\section*{Problem}

A model gate-oxide glass has scalar vibrations $u$ that obey
\begin{equation}
-\omega^2u=\nabla\cdot\bigl[\mathcal G(\mathbf r)\nabla u\bigr],\qquad \mathcal G(\mathbf r)=G_0+\delta\mathcal G(\mathbf r),
\end{equation}
where $\mathcal G$ is the elastic modulus divided by the density. The fluctuation is Gaussian with zero mean and
\begin{equation}
\langle\delta\mathcal G(\mathbf r)\,\delta\mathcal G(\mathbf r')\rangle=\frac{\sigma^2}{n}\,\delta(\mathbf r-\mathbf r'),\qquad n=\frac{k_D^3}{6\pi^2}.
\end{equation}
Here $\sigma$ is the rms fluctuation of $\mathcal G$ averaged over a volume $1/n$, and wave numbers are limited to $k<k_D$.

Data: assumed bare velocity $v_0=\sqrt{G_0}=5$ km/s; assumed cutoff $k_D=16$ nm$^{-1}$; onset of the boson-peak excess at $\omega_*/2\pi=1$ THz.

Use the self-consistent Born approximation.

(a) Find the static modulus and the disorder strength at which the glass becomes unstable.

(b) Derive $\omega_*$ to leading order near the instability. From it find the disorder strength and the static sound velocity.

(c) Find the sound damping and the relative excess of the density of states over the Debye value at 0.1 THz, to leading order in frequency.

(d) Find the ratio of the density of states to the Debye value at $\omega=2\omega_*$ in the limit of approach to the instability.

\section*{Solution}

\textbf{Conventions.} Time dependence is $e^{-i\omega t}$, and $\omega^2$ means $\omega^2+i0$. The effective modulus is $G(\omega)=G'-iG''$. The averaged response is $1/(k^2G-\omega^2)$. Near its resonance, where $k^2=\omega^2/G'$, it has the form $1/(k^2G'-\omega^2-i\omega\Gamma)$, so the damping is $\Gamma=\omega G''/G'$.

\textbf{Self-consistent equation.} The fluctuation couples $\mathbf k$ to $\mathbf k'$ with the factor $\mathbf k\cdot\mathbf k'$. The approximation keeps the second-order self-energy and places the averaged response inside it:
\begin{equation}
k^2\Sigma=\frac{\sigma^2}{n}\int_{k'<k_D}\frac{d^3k'}{(2\pi)^3}\,\frac{(\mathbf k\cdot\mathbf k')^2}{k'^2G-\omega^2}.
\end{equation}
The angular average of $(\mathbf k\cdot\mathbf k')^2$ is $k^2k'^2/3$. With $\langle f\rangle=(3/k_D^3)\int_0^{k_D}f\,k^2dk$ this gives
\begin{equation}
G=G_0-\gamma\left\langle\frac{k^2}{k^2G-\omega^2}\right\rangle,\qquad \gamma=\frac{\sigma^2}{3}.
\end{equation}
Since $k^2G=(k^2G-\omega^2)+\omega^2$,
\begin{equation}
G=G_0-\frac{\gamma}{G}\,(1+\omega^2F),\qquad F=\left\langle\frac{1}{k^2G-\omega^2}\right\rangle .
\end{equation}
The integral is elementary. With $q=\omega/(k_D\sqrt G)$,
\begin{equation}
F=\frac{3}{k_D^2G}\left[1-q\,\mathrm{artanh}\,q+\frac{i\pi q}{2}\right].
\end{equation}
Multiplying the equation for $G$ by $G$ and solving the quadratic, with the root that tends to $G_0$ as $\gamma\to0$, gives
\begin{equation}
G=\frac{G_0}{2}+\sqrt{\Delta-\gamma\omega^2F},\qquad \Delta=\gamma_c-\gamma,\quad \gamma_c=\frac{G_0^2}{4}.
\end{equation}

\textbf{(a) Instability.} At $\omega=0$,
\begin{equation}
G(0)=v^2=\frac{G_0}{2}+\sqrt{\Delta}.
\end{equation}
For $\gamma>\gamma_c$ the static modulus is not real, which is the instability of the model. Here
\begin{equation}
\gamma_c=\frac{(5\ \mathrm{km/s})^4}{4}=156\ \mathrm{km^4/s^4}.
\end{equation}

\textbf{(b) Onset.} Let $\varepsilon=\Delta/\gamma_c\to0$ with $\omega^2\propto\varepsilon$. Then $G\to G_0/2$, $q\to0$ and $\gamma F\to b$, where
\begin{equation}
b=\frac{G_0^2}{4}\,\frac{6}{k_D^2G_0}=\frac{3G_0}{2k_D^2},\qquad G\simeq\frac{G_0}{2}+\sqrt{\Delta-b\omega^2}.
\end{equation}
The square root turns imaginary at
\begin{equation}
\omega_*=\sqrt{\frac{\Delta}{b}}=v_0k_D\sqrt{\frac{\varepsilon}{6}},
\end{equation}
so $\omega_*\propto(\gamma_c-\gamma)^{1/2}$. Since $\mathrm{Im}\,F>0$, above the onset $G''\simeq\sqrt{b\omega^2-\Delta}$.

With $\omega_*=6.28$ ps$^{-1}$ and $v_0k_D=80$ ps$^{-1}$,
\begin{equation}
\varepsilon=6\left(\frac{\omega_*}{v_0k_D}\right)^2=0.0370,\qquad \frac{\gamma}{\gamma_c}=1-\varepsilon=0.963.
\end{equation}
Hence $\gamma=150$ km$^4$/s$^4$, and the relative modulus fluctuation is $\sigma/G_0=\sqrt{3\gamma}/G_0=0.850$. With $\sqrt\Delta=2.40$ km$^2$/s$^2$, part (a) gives
\begin{equation}
v=\sqrt{G_0/2+\sqrt\Delta}=3.86\ \mathrm{km/s}.
\end{equation}

\textbf{(c) Damping and excess below the onset.} Put $G=v^2+\delta G$ and linearise the self-consistent equation for $\omega\to0$ at fixed $\Delta>0$. The static equation gives $1-\gamma/v^4=2\sqrt\Delta/v^2$, so
\begin{equation}
\delta G=-\frac{\gamma\omega^2F}{2\sqrt\Delta},\qquad F\simeq\frac{3}{k_D^2v^2}\left[1+\frac{i\pi\omega}{2k_Dv}\right].
\end{equation}
The leading real and imaginary parts are
\begin{equation}
\delta G'=-\frac{3\gamma\omega^2}{2\sqrt\Delta\,k_D^2v^2},\qquad G''=\frac{3\pi\gamma\omega^3}{4\sqrt\Delta\,k_D^3v^3}.
\end{equation}
The damping therefore follows a fourth-power law:
\begin{equation}
\Gamma=\frac{\omega G''}{v^2}=\frac{3\pi\gamma\,\omega^4}{4\sqrt\Delta\,k_D^3v^5}.
\end{equation}

The density of states, normalised to one, is $g=(2\omega/\pi)\,\mathrm{Im}\,F$. Its Debye value is $g_D=3\omega^2/(k_D^3v^3)$. Expanding $\mathrm{Im}\,F$ to order $\omega^3$ gives one term from the softening and one from the damping:
\begin{equation}
\frac{g}{g_D}-1=-\frac{3\,\delta G'}{2v^2}+\frac{2k_DG''}{\pi\omega v}
=\frac{15\,\gamma\,\omega^2}{4\sqrt\Delta\,k_D^2v^4}.
\end{equation}
Dividing by the result for $\Gamma$,
\begin{equation}
\frac{g}{g_D}-1=\frac{5vk_D}{\pi}\,\frac{\Gamma}{\omega^2}.
\end{equation}
This proportionality holds at leading order for $\omega\to0$.

At 0.1 THz, $\omega=0.628$ ps$^{-1}$. Since 1 km/s = 1 nm/ps,
\begin{equation}
\Gamma=\frac{3\pi\,(150\ \mathrm{nm^4\,ps^{-4}})(0.628\ \mathrm{ps^{-1}})^4}
{4\,(2.40\ \mathrm{nm^2\,ps^{-2}})(16\ \mathrm{nm^{-1}})^3(3.86\ \mathrm{nm\,ps^{-1}})^5}.
\end{equation}
The units reduce to ps$^{-1}$, and the result is
\begin{equation}
\frac{\Gamma}{2\pi}=1.04\ \mathrm{MHz},\qquad \frac{g}{g_D}-1=0.163\,\%.
\end{equation}

Check: iterating the full equation for $G$ at this frequency, starting from $v^2$, gives $\Gamma/2\pi=1.05$ MHz and an excess of 0.164\,\%.

The ratio $g/g_D$ from the iterated full equation leaves the leading-order curve below $\omega_*$, rises steeply around the onset and passes through a broad maximum above it. Both curves are plotted against frequency for $v_0=5$ km/s, $k_D=16$ nm$^{-1}$ and $\gamma/\gamma_c=0.963$. At this finite distance from the instability the onset is smooth, and the quadratic law describes only the low-frequency side.

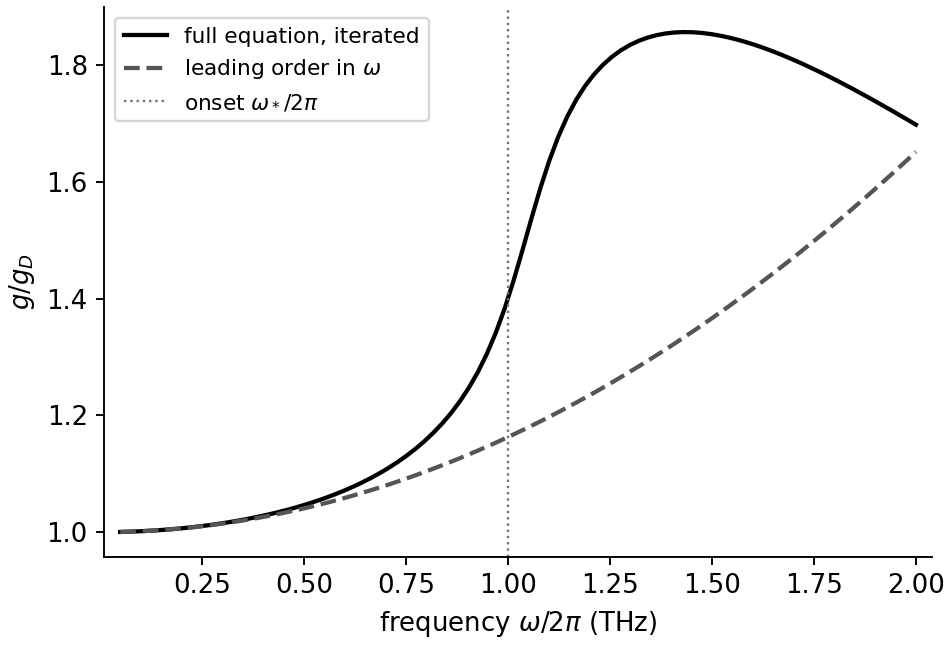

\textbf{(d) Excess above the onset.} In the limit of part (b), $v^2\to G_0/2$ and the softening term vanishes. The damping term stays finite, because $G''$ is now proportional to $\sqrt{b\omega^2-\Delta}$:
\begin{equation}
\frac{g}{g_D}\to1+\frac{2k_D}{\pi\omega}\sqrt{\frac{b\omega^2-\Delta}{G_0/2}}
=1+\frac{2\sqrt3}{\pi}\sqrt{1-\frac{\omega_*^2}{\omega^2}},\qquad \omega>\omega_*.
\end{equation}
Below $\omega_*$ the ratio tends to 1 in the same limit, so $\omega_*$ marks the onset of the excess. At $\omega=2\omega_*$,
\begin{equation}
\frac{g}{g_D}\to1+\frac{3}{\pi}=1.95.
\end{equation}